\section*{Maximum dimer share in a monomer--dimer--trimer equilibrium of an aluminium amide}

\subsection*{1. Premises and conventions}

The monomer is dimethylaluminium dimethylamide, $\mathrm{M}=\mathrm{(CH_3)_2AlN(CH_3)_2}$, with one Al atom per molecule. The model gas contains M, its dimer $\mathrm{M_2}$ and its trimer $\mathrm{M_3}$ in an inert carrier. Premises:
\begin{enumerate}
\item The gas is an ideal mixture at uniform temperature $T$.
\item Association is at equilibrium.
\item M, $\mathrm{M_2}$ and $\mathrm{M_3}$ hold all the aluminium. Decomposition, condensation and wall uptake are excluded.
\end{enumerate}

Concentrations are amounts of molecules per volume: $m=[\mathrm{M}]$, $d=[\mathrm{M_2}]$, $t=[\mathrm{M_3}]$. The total metal concentration $c$ counts Al atoms. A \emph{share} $w_j$ is the fraction of all Al atoms held in the $j$-mer. It is not a mole fraction of molecules; Section 7 treats that quantity separately.

\subsection*{2. Mass-action laws}

In an ideal mixture the chemical potential of species $i$ is
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{c_i}{c^\circ},
\end{equation}
where $c^\circ$ is the standard concentration. Equilibrium of $2\,\mathrm{M}\rightleftharpoons\mathrm{M_2}$ requires $\mu_{2}=2\mu_{1}$; equilibrium of $3\,\mathrm{M}\rightleftharpoons\mathrm{M_3}$ requires $\mu_{3}=3\mu_{1}$. Inserting the potentials gives, for $j=2,3$,
\begin{equation}
RT\ln\frac{c_j}{c^\circ}-jRT\ln\frac{m}{c^\circ}=-(\mu_j^\circ-j\mu_1^\circ).
\end{equation}
Exponentiation gives
\begin{equation}
d=K_2m^2,\qquad t=K_3m^3,\qquad
K_j=(c^\circ)^{1-j}\exp\!\left[-\frac{\mu_j^\circ-j\mu_1^\circ}{RT}\right].
\end{equation}
Both constants refer to formation from free monomers. $K_3$ is therefore not the stepwise constant of $\mathrm{M_2}+\mathrm{M}\rightleftharpoons\mathrm{M_3}$, which equals $t/(dm)=K_3/K_2$. Units: $K_2$ is an inverse concentration, $K_3$ an inverse concentration squared. Both are positive and, at fixed $T$, constant.

\subsection*{3. Metal balance and dimer share}

A dimer holds two Al atoms and a trimer three, so
\begin{equation}
c=m+2K_2m^2+3K_3m^3 .
\end{equation}
The dimer share is
\begin{equation}
w_2=\frac{2d}{c}=\frac{2K_2m^2}{m+2K_2m^2+3K_3m^3}.
\end{equation}
For $m>0$, divide numerator and denominator by $m^2$:
\begin{equation}
w_2=\frac{2K_2}{2K_2+g(m)},\qquad g(m)=\frac1m+3K_3m .
\end{equation}
The numerator is constant. Hence $w_2$ is largest where $g$ is smallest.

Both ends give zero share: $g\to\infty$ as $m\to0$ through the monomer term, and $g\to\infty$ as $m\to\infty$ through the trimer term. The maximum lies between these limits.

\subsection*{4. The maximum}

Define
\begin{equation}
s=\sqrt{3K_3}.
\end{equation}
This has the unit of $K_2$. Completing the square,
\begin{equation}
g(m)=\frac1m+s^2m=2s+\left(\frac{1}{\sqrt m}-s\sqrt m\right)^2 .
\end{equation}
The cross term of the square is $-2s$, which the leading $2s$ cancels. The square is non-negative and vanishes if and only if $1/\sqrt m=s\sqrt m$, that is $sm=1$. Therefore $g\ge 2s$, with equality at one concentration:
\begin{equation}
\boxed{\,m^*=\frac1s=\frac{1}{\sqrt{3K_3}}\,}
\end{equation}
Insert $g=2s$ into the share and cancel the factor 2:
\begin{equation}
\boxed{\,w_2^{\max}=\frac{K_2}{K_2+\sqrt{3K_3}}\,}
\end{equation}

\textbf{Check by differentiation.} Write $w_2=2K_2m/N$ with $N=1+2K_2m+3K_3m^2$. The quotient rule gives
\begin{align}
\frac{dw_2}{dm}
&=\frac{2K_2N-2K_2m(2K_2+6K_3m)}{N^2}\\
&=\frac{2K_2\,(1-3K_3m^2)}{N^2}.
\end{align}
The derivative is positive below $m^*$ and negative above it. The stationary point is thus the global maximum on $m>0$.

\textbf{Composition at the peak.} From $3K_3m^{*2}=1$ follows
\begin{equation}
3K_3m^{*3}=m^* .
\end{equation}
Monomers and trimers hold equal amounts of metal at the peak. Their molecular concentrations differ: $t^*=m^*/3$.

\subsection*{5. From monomer to total metal concentration}

A feed fixes $c$, not $m$. The two are linked by
\begin{equation}
\frac{dc}{dm}=1+4K_2m+9K_3m^2>0 .
\end{equation}
Since $c$ rises continuously from zero without bound, each $c>0$ belongs to one $m>0$. Scanning $c$ at fixed temperature therefore passes through the same single maximum. Its position is
\begin{equation}
c^*=m^*+2K_2m^{*2}+m^*=2m^*(1+K_2m^*).
\end{equation}
Because $m^*=1/s$,
\begin{equation}
1-w_2^{\max}=\frac{s}{K_2+s}=\frac{1}{1+K_2m^*},
\end{equation}
and hence
\begin{equation}
c^*=\frac{2m^*}{1-w_2^{\max}} .
\end{equation}
The monomer share at the peak is $m^*/c^*=(1-w_2^{\max})/2$, half of the metal outside dimers, as the equality of monomer and trimer metal requires.

\textbf{Inversion.} A known peak position $m^*$ and height $w_2^{\max}$ determine both constants:
\begin{equation}
K_3=\frac{1}{3m^{*2}},\qquad
K_2=\frac{1}{m^*}\,\frac{w_2^{\max}}{1-w_2^{\max}} .
\end{equation}
The second relation follows from $K_2m^*=1/(1-w_2^{\max})-1$.

\subsection*{6. Shape of the peak}

Let $u=\ln(m/m^*)$. Then $m=e^u/s$, so $1/m=s\,e^{-u}$ and $3K_3m=s^2m=s\,e^{u}$. Their sum is $g=2s\cosh u$, and
\begin{equation}
w_2=\frac{K_2}{K_2+s\cosh u}.
\end{equation}
The share is even in $u$. Raising the monomer concentration above $m^*$ by a factor, or lowering it below $m^*$ by the same factor, gives the same dimer share.

The metal outside dimers, relative to that in dimers, is
\begin{equation}
\frac{1-w_2}{w_2}=\frac{s}{K_2}\cosh u .
\end{equation}

\textbf{Window for a required share.} Let $0<w_0<w_2^{\max}$. The condition $w_2\ge w_0$ is equivalent to
\begin{equation}
\cosh u\le \frac{K_2}{s}\,\frac{1-w_0}{w_0}.
\end{equation}
The right side exceeds 1 because $w_0<w_2^{\max}$. With $U=\operatorname{arcosh}$ of the right side, the window is
\begin{equation}
m^*e^{-U}\le m\le m^*e^{U}.
\end{equation}
The peak position is the geometric mean of the two limits.

\textbf{Curvature.} Put $r=s/K_2$, so that $w_2=(1+r\cosh u)^{-1}$. At $u=0$ the first derivative of $\cosh u$ vanishes and the second equals 1. Thus
\begin{equation}
\left.\frac{d^2w_2}{du^2}\right|_{u=0}=-\frac{r}{(1+r)^2}
=-w_2^{\max}\,(1-w_2^{\max}).
\end{equation}

\textbf{Total concentration along the curve.} Multiplying $2K_2+g$ by $m^2$ restores the metal balance:
\begin{equation}
c=2m^2(K_2+s\cosh u),\qquad
\frac{c}{c^*}=e^{2u}\,\frac{K_2+s\cosh u}{K_2+s}.
\end{equation}
The symmetry in $\ln m$ does not carry over to $\ln c$. Reversing the sign of $u$ leaves the last fraction unchanged but inverts $e^{2u}$, so
\begin{equation}
\frac{c(u)\,c(-u)}{c^{*2}}=\left(\frac{K_2+s\cosh u}{K_2+s}\right)^2>1
\qquad(u\ne0).
\end{equation}
Two feeds with equal dimer shares on opposite sides of the peak have a geometric mean concentration above $c^*$.

\subsection*{7. Metal share versus molecular fraction}

The fraction of amide \emph{molecules} that are dimers is
\begin{equation}
y_2=\frac{K_2m^2}{m+K_2m^2+K_3m^3}
=\frac{K_2}{K_2+1/m+K_3m}.
\end{equation}
The same completion of the square, with $\sqrt{K_3}$ in place of $s$, gives $1/m+K_3m\ge2\sqrt{K_3}$. Hence
\begin{equation}
m_y^*=\frac1{\sqrt{K_3}},\qquad
y_2^{\max}=\frac{K_2}{K_2+2\sqrt{K_3}} .
\end{equation}
Since $2>\sqrt3$, this maximum is lower than $w_2^{\max}$, and it lies at a higher monomer concentration. The stoichiometric weights 1, 2, 3 cause both differences.

\subsection*{8. What temperature changes}

The reaction $\mathrm{M}+\mathrm{M_3}\rightleftharpoons2\,\mathrm{M_2}$ has the dimensionless constant
\begin{equation}
\kappa=\frac{d^2}{mt}=\frac{K_2^2}{K_3}.
\end{equation}
Dividing numerator and denominator of $w_2^{\max}$ by $K_2$ gives
\begin{equation}
w_2^{\max}=\frac{1}{1+\sqrt{3/\kappa}} .
\end{equation}
The peak height depends on the two association constants through $\kappa$ alone. Dilution at fixed $T$ moves the gas along the curve and leaves the height unchanged.

Let $\Delta U_j$ be the standard molar internal-energy change for forming one $j$-mer from $j$ monomers. For concentration-based constants of ideal gases, van 't Hoff's law reads
\begin{equation}
\frac{d\ln K_j}{dT}=\frac{\Delta U_j}{RT^2}.
\end{equation}
From $\ln m^*=-\tfrac12\ln(3K_3)$,
\begin{equation}
\frac{d\ln m^*}{dT}=-\frac{\Delta U_3}{2RT^2}.
\end{equation}
If trimer formation releases energy, $\Delta U_3<0$, and heating shifts the peak to higher monomer concentration.

For the height, take the odds:
\begin{equation}
\ln\frac{w_2^{\max}}{1-w_2^{\max}}=\ln K_2-\tfrac12\ln(3K_3).
\end{equation}
The derivative of $\ln[w/(1-w)]$ with respect to $w$ is $1/[w(1-w)]$. Therefore
\begin{equation}
\frac{dw_2^{\max}}{dT}
=w_2^{\max}(1-w_2^{\max})\,\frac{2\Delta U_2-\Delta U_3}{2RT^2}.
\end{equation}
Heating raises the attainable dimer share if $2\Delta U_2>\Delta U_3$, that is, if converting a monomer and a trimer into two dimers absorbs energy.

\subsection*{9. Numerical illustration: a heated precursor line}

A line at 353 K carries the amide at total metal concentration $c_0=$ 0.05 mol\,m$^{-3}$. The association constants at this temperature are assumed model parameters: $K_2=$ 10⁸ m$^3$\,mol$^{-1}$ and $K_3=$ 10¹⁰ m$^6$\,mol$^{-2}$. The results below belong to this model.

\textbf{Peak.} The boxed formulas give $m^*=$ 5.77 × 10⁻⁶ mol\,m$^{-3}$ and $w_2^{\max}=$ 0.99827. The corresponding total is $c^*=$ 0.00668 mol\,m$^{-3}$, below the feed value.

\textbf{Feed.} Solving the cubic metal balance $c(m_0)=c_0$ for its positive root gives $m_0=$ 1.58 × 10⁻⁵ mol\,m$^{-3}$. This exceeds $m^*$, so the feed lies on the trimer side of the peak.

The amide partial pressure follows from the ideal-gas law, $p=RT(m+K_2m^2+K_3m^3)$.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Feed & Peak\\
\hline
Metal share in monomers & 3.16 × 10⁻⁴ & 8.65 × 10⁻⁴\\
Metal share in dimers & 0.99732 & 0.99827\\
Metal share in trimers & 0.00236 & 8.65 × 10⁻⁴\\
Amide partial pressure (Pa) & 73.3 & 9.81\\
\hline
\end{tabular}
\end{center}

\textbf{Dilution to the peak.} At steady state with fixed aluminium molar flow, $c$ is that flow divided by the volume flow. Reaching $c^*$ at unchanged temperature therefore requires the volume flow to increase by the factor $c_0/c^*=$ 7.49. After re-equilibration, the metal share outside dimers falls from 0.00268 to 0.00173. The trimer share decreases and the monomer share increases until they are equal. At this temperature, further dilution lowers the dimer share again.

How does the metal outside dimers divide between monomers and trimers as the total concentration changes? The plot shows both shares and their sum at 353 K, with $K_2=$ 10⁸ m$^3$\,mol$^{-1}$ and $K_3=$ 10¹⁰ m$^6$\,mol$^{-2}$ held fixed. Monomers dominate the sum at low $c$ and trimers at high $c$; the sum is smallest where the two shares cross, at $c^*=$ 0.00668 mol\,m$^{-3}$, and the feed lies on the trimer side.

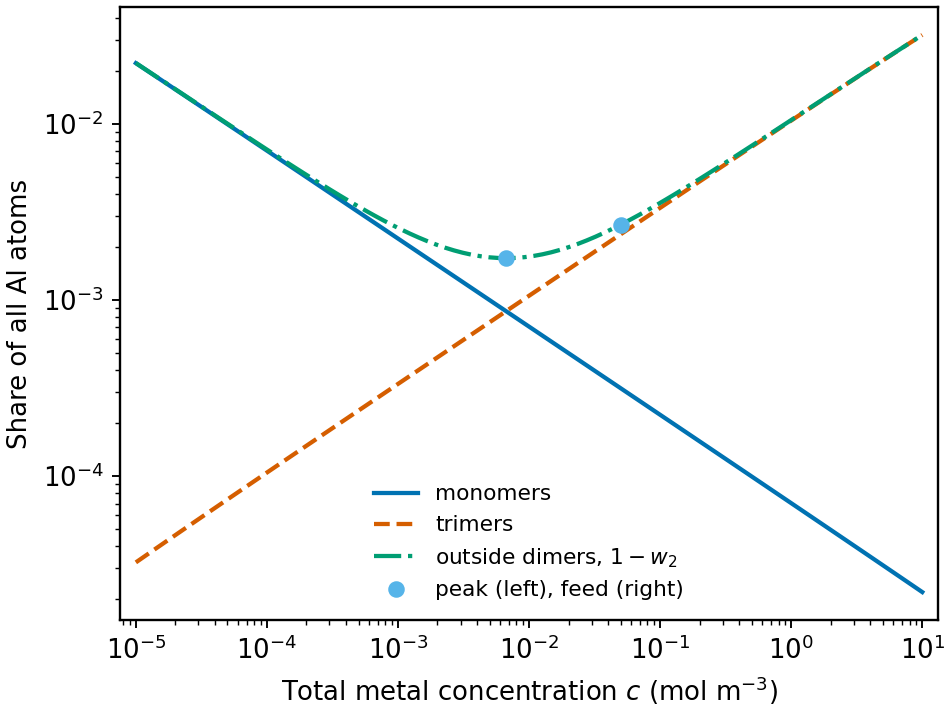

